\section{Which way does the symmetry contrast move?}

\paragraph{Model.} An Fe/ZnSe/Fe(001) junction is represented by two identical ferromagnetic electrodes with square lateral symmetry, separated by a barrier of thickness $d$ and uniform potential $U$. The $x$ and $y$ axes lie along the cube axes of the electrodes, and $z$ is the normal. The electron has the free-electron mass $m$ and energy $E<U$. The lateral period is assumed to be $L=a/2$, where $a=$ 5.6676 Å is the compiled lattice constant of ZnSe (Albrecht 1997). The other assumed parameters are $d=$ 1 nm and $W\equiv U-E=$ 1 eV. Spins are collinear and conserved, and only states with $\mathbf k_\parallel=0$ are considered.

At the Fermi energy the model electrodes are assumed to have a $\Delta_1$ state in the majority spin alone and a $\Delta_5$ state in both spins. No other symmetry is present.

\paragraph{Decay constants.} Let $\psi=\phi(x,y)e^{-\kappa z}$, with $\phi$ an eigenfunction of the in-plane Laplacian. The Schrödinger equation, multiplied by $\phi^*$ and integrated over the lateral cell, gives
\begin{equation}
\kappa^2=\frac{2mW}{\hbar^2}+\frac{\langle\phi|-(\partial_x^2+\partial_y^2)|\phi\rangle}{\langle\phi|\phi\rangle}.
\end{equation}
A $\Delta_1$ function may contain a constant, for which the second term vanishes; the electrode state is assumed to contain it. A $\Delta_5$ function is odd under the twofold rotation about $z$, so it contains no constant. Its slowest component is $\sin(2\pi x/L)$ or its partner in $y$. With $Q=2\pi/L$,
\begin{equation}
\kappa_1=\frac{\sqrt{2mW}}{\hbar},\qquad \kappa_5=\sqrt{\kappa_1^2+Q^2}.
\end{equation}
The nodeless state therefore decays more slowly.

Matching at both faces gives, for $\kappa d\gg1$, a transmission proportional to $e^{-2\kappa d}$ with a prefactor independent of $d$. In the parallel state (P) the $\Delta_1$ channel is open. In the antiparallel state (AP) it finds no partner of the same spin and symmetry, and $\Delta_5$ carries the current. The $\Delta_1$ part of $G_{\rm P}$ thus obeys
\begin{equation}
\frac{G_{\rm P}^{(1)}}{G_{\rm AP}}\propto e^{\Lambda},\qquad
\Lambda=2(\kappa_5-\kappa_1)d=\frac{2Q^2d}{\kappa_5+\kappa_1}.
\end{equation}

\paragraph{Question.} How does the factor $e^\Lambda$ respond to each of the following changes, made one at a time with all other parameters fixed?
\begin{enumerate}
\item The barrier gains one Zn--Se layer pair, of thickness $a/2$.
\item $W$ rises to 1.5 eV.
\item The lateral period is multiplied by 1.02.
\item The symmetry common to both spins is $\Delta_{2'}$ (the type $xy$) instead of $\Delta_5$.
\item The minority spin also acquires a $\Delta_1$ state at the Fermi energy.
\end{enumerate}

\paragraph{Reasoning.}
\begin{enumerate}
\item The two channels separate further with every added layer, so the factor rises.
\item Both decay constants grow, but $Q$ stays fixed. The denominator $\kappa_5+\kappa_1$ increases, so the factor falls. A higher barrier weakens the symmetry contrast while it lowers both transmissions.
\item A longer period reduces the lateral curvature of $\Delta_5$. This lowers $\kappa_5$ and leaves $\kappa_1$ unchanged, so the factor falls.
\item A $\Delta_{2'}$ function is odd in $x$ and in $y$. Its slowest component is $\sin(Qx)\sin(Qy)$, with $\kappa_{2'}^2=\kappa_1^2+2Q^2$. The AP current decays faster, so the factor rises.
\item The AP state now has its own $\Delta_1$ channel. Both conductances decay as $e^{-2\kappa_1d}$, and the exponential growth of their ratio stops.
\end{enumerate}

\paragraph{Calculation.} The starting values are $\kappa_1=$ 5.12 nm$^{-1}$ and $\kappa_5=$ 22.8 nm$^{-1}$, which give $\Lambda=$ 35.3. For the first three changes the slopes are
\begin{equation}
\frac{\partial\Lambda}{\partial d}=2(\kappa_5-\kappa_1),\quad
\frac{\partial\Lambda}{\partial W}=\frac{2md}{\hbar^2}\left(\frac1{\kappa_5}-\frac1{\kappa_1}\right),\quad
\frac{\partial\Lambda}{\partial L}=-\frac{2dQ^2}{L\kappa_5}.
\end{equation}
Their signs are positive, negative and negative, as reasoned. The finite changes follow from $\Lambda$ itself, evaluated before and after; for change 4, $\kappa_{2'}$ replaces $\kappa_5$.

\begin{center}
\begin{tabular}{lcc}
Change & New $\Lambda$ & $e^\Lambda$ multiplied by\\ \hline
1. One more layer pair & 45.3 & 2.19 × 10⁴\\
2. Higher barrier & 33.5 & 0.177\\
3. Longer lateral period & 34.4 & 0.429\\
4. $\Delta_{2'}$ replaces $\Delta_5$ & 53.3 & 6.77 × 10⁷\\
5. $\Delta_1$ in both spins & 0 & 4.83 × 10⁻¹⁶
\end{tabular}
\end{center}

For change 2, the decay factor $e^{-2\kappa d}$ is multiplied by 0.100 in the $\Delta_1$ channel and by 0.564 in the $\Delta_5$ channel. The slower channel loses more, because $\partial\kappa/\partial W=m/(\hbar^2\kappa)$ is larger for smaller $\kappa$.

The starting junction is compared with the junctions after changes 1, 3 and 4 by plotting $\Lambda$ against $W$, with $d=$ 1 nm before any layer is added and $L=a/2$ before it is stretched. Every curve falls as $W$ rises, so a higher barrier weakens the symmetry contrast in all four cases. Over the plotted range, changes 1 and 4 keep $\Lambda$ above its starting curve, and change 3 keeps it slightly below.

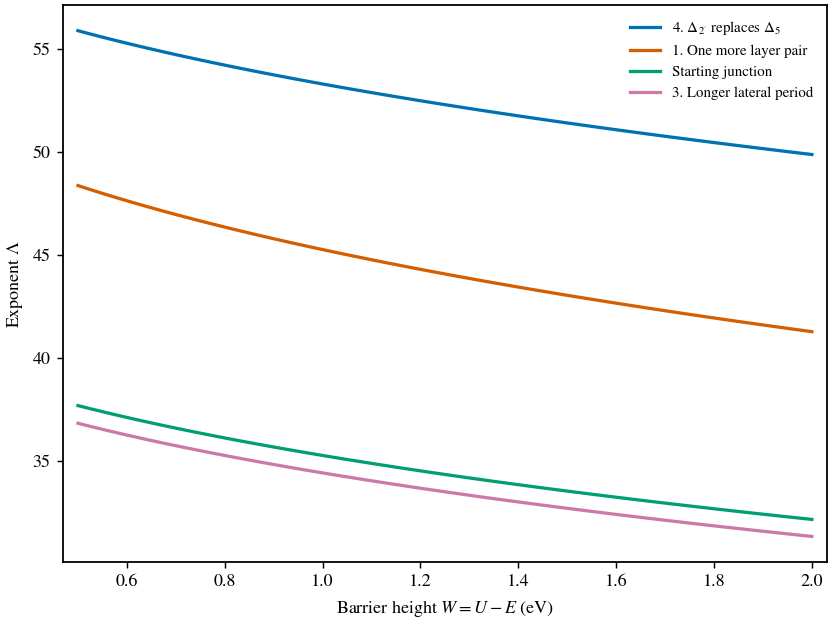

For change 1, the last column is also the factor by which $G_{\rm P}^{(1)}/G_{\rm AP}$ itself changes, since the prefactors do not depend on $d$. For the other changes it gives the exponential part alone. All these numbers belong to the uniform-barrier model at $\mathbf k_\parallel=0$.